# Getting a polarizability from a spectral line

Put a gas between capacitor plates and the change in capacitance tells how far a steady field displaces the electrons of each atom. Pass light through the same gas and a spectrograph tells at what frequency those electrons ring. In 1921 Rudolf Ladenburg tied the strength of a line in dispersion to the rate at which the excited atom radiates. That link has a practical use: for a hot metal vapour or an ion, where a capacitor is of little help, a line's frequency and the lifetime of its upper state can stand in for the static experiment.

Beryllium shows how. The curves follow its 2s→2p transition alone, with an orbital gap and dipole from density-functional theory in the local-density approximation. The oscillating charge acts back on itself through Coulomb repulsion (Hartree) and through exchange and correlation (kernel). Only the teal case includes both; the other two leave out part of the physics.

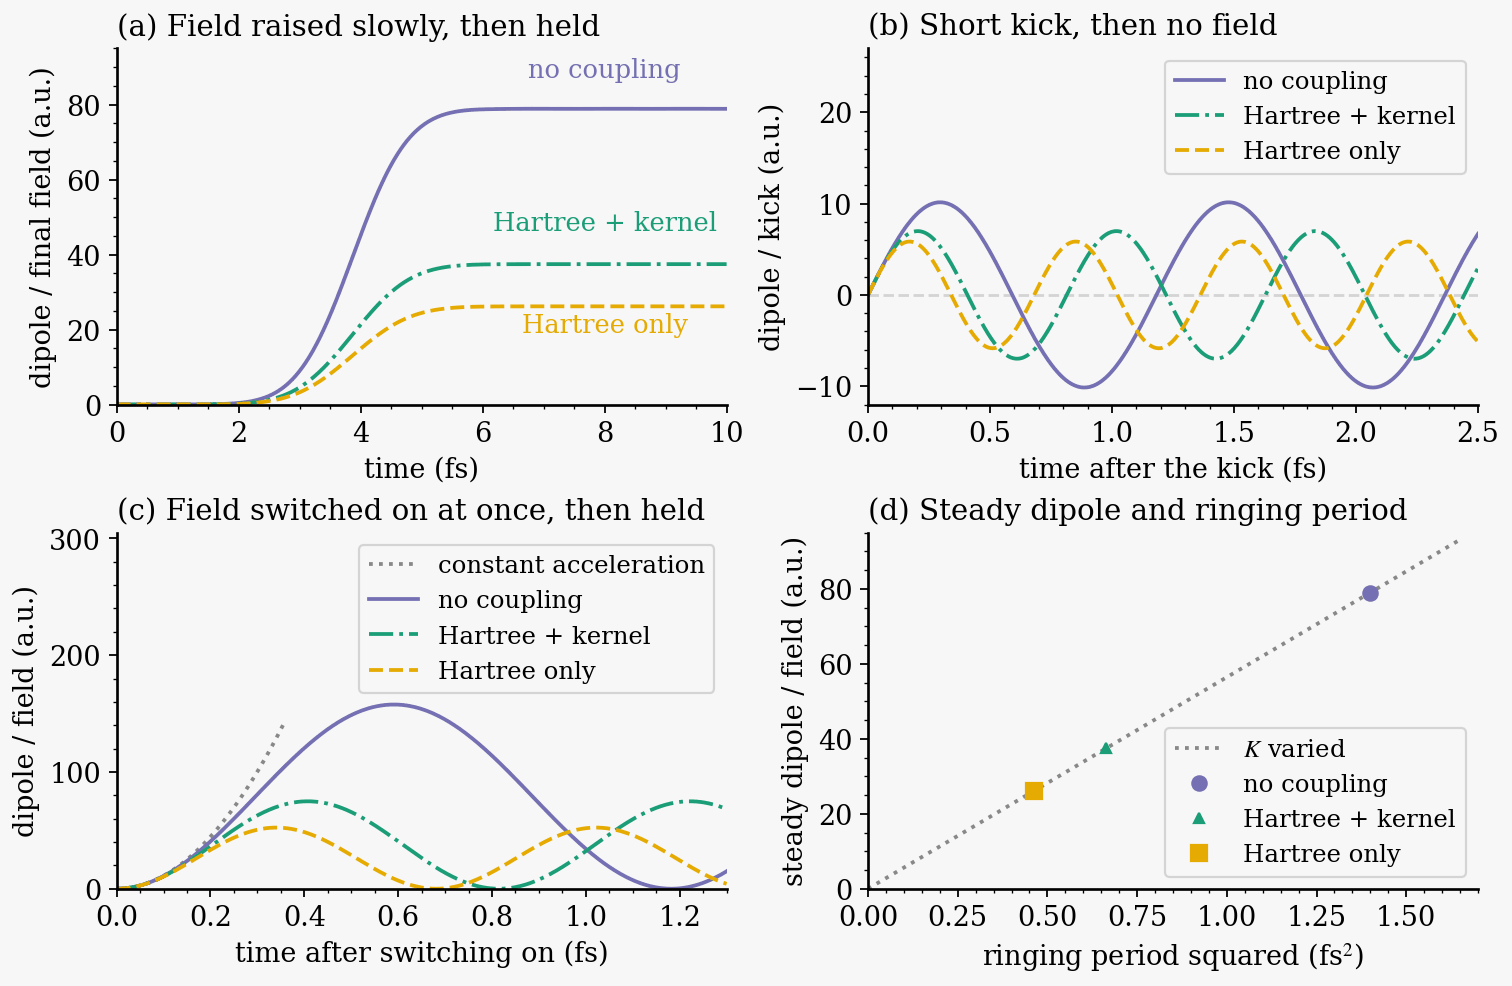

Start in (b) with the teal curve. Its third full swing ends just before the right edge. Divide that time by three, square it, and go up to the dotted line in (d). The height you reach is the teal plateau in (a), where the field was raised slowly and nothing rings.

The reason is visible at the left edge of (b): all three curves leave zero with the same slope. A kick tests inertia, and the coupling alters only the stiffness. A softer oscillator swings more slowly and also yields further to a steady pull, so

$$\alpha=\frac{S\,T^2}{4\pi^2},$$

where $\alpha$ is the steady dipole per field, $T$ the period and $S$ the strength of the line, all in atomic units.

The slope in (d) therefore measures $S$. The dotted line stands near 70 at 1.25 fs². With 0.0242 fs to the atomic unit of time, 1.25 fs² is about 2130 atomic units, and

$$S\approx\frac{39.5\times70}{2130}\approx1.3.$$

This number has a natural scale. With the core frozen, the strengths of all transitions of the two valence electrons must add up to 2. One line thus holds about two thirds of the total. The rest lies at higher frequencies, where the factor $T^2$ gives each unit of strength less weight in a steady field. Those transitions still add to $\alpha$, so a single line with its correct strength and frequency gives a lower bound.

The square also matters when judging a calculation. Leaving out the kernel shortens the period by about a sixth, from teal to yellow in (b), but lowers the plateau in (a) by about 30%. At fixed strength, a small relative error in a line's frequency appears doubled in the polarizability.